Two electrons share one real orbital on a two-site Hubbard model, treated by restricted Hartree–Fock. The site amplitudes are $\cos\theta$ and $\sin\theta$, $t$ is the hopping strength and $U$ the on-site repulsion.

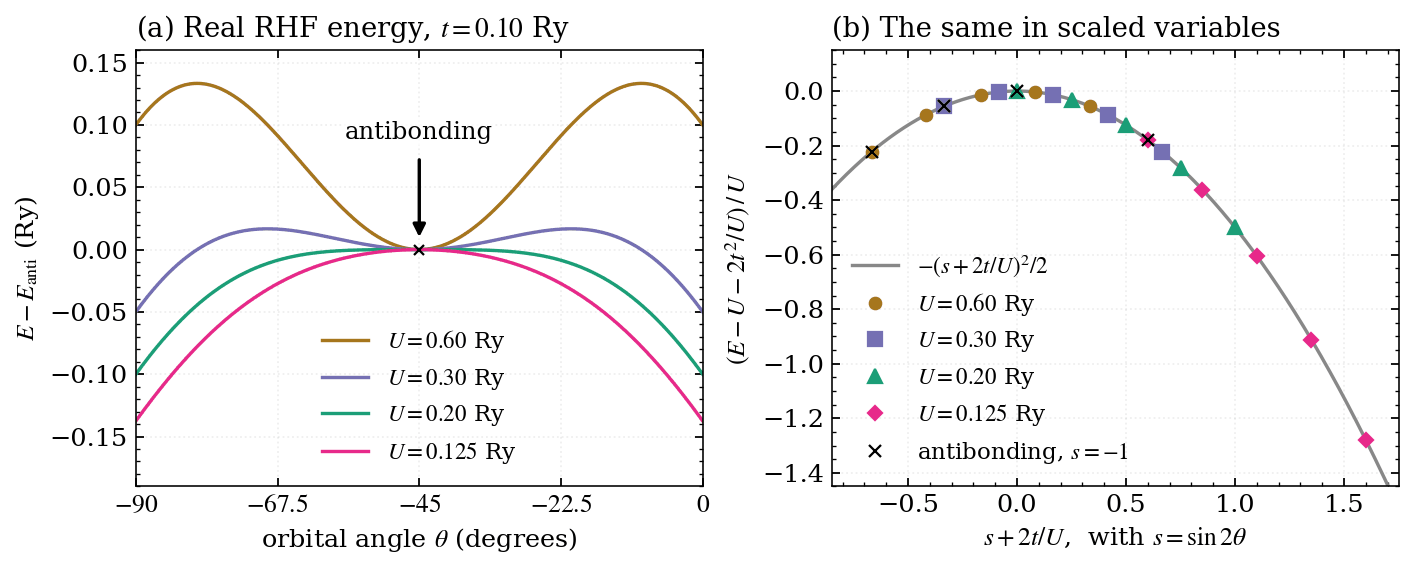

Some curves in (a) have a rounded minimum at the antibonding orbital. Yet all the energies in (b) lie on a parabola that only bends downward. Where does the minimum come from?

**A.** Strong repulsion makes $E$ curve upward in $s$.  
**B.** The allowed range of $s$ ends there.  
**C.** A term beyond $s^2$ creates it.  
**D.** Dividing by $U$ turns a well into a hill.

**Answer: B.** Find the crosses left of the crest in (b). Since $s=\sin2\theta$ can't go below $-1$, the only way from a cross is right, here uphill. Turning $\theta$ either way from $-45^\circ$ retraces that same climb. Because $s+1$ grows as the square of the turn, the end point becomes a smooth well. The cross on the crest marks the threshold, $U=2t$: its only way is down.

- **A** fails: the curvature in $s$ is $-U$, so repulsion makes it more negative.
- **C** fails: $E$ is exactly quadratic in $s$.
- **D** fails: $U$ is positive, so the division preserves energy order.

The well exists only under this restriction; letting the two spins use different orbitals opens a downhill path.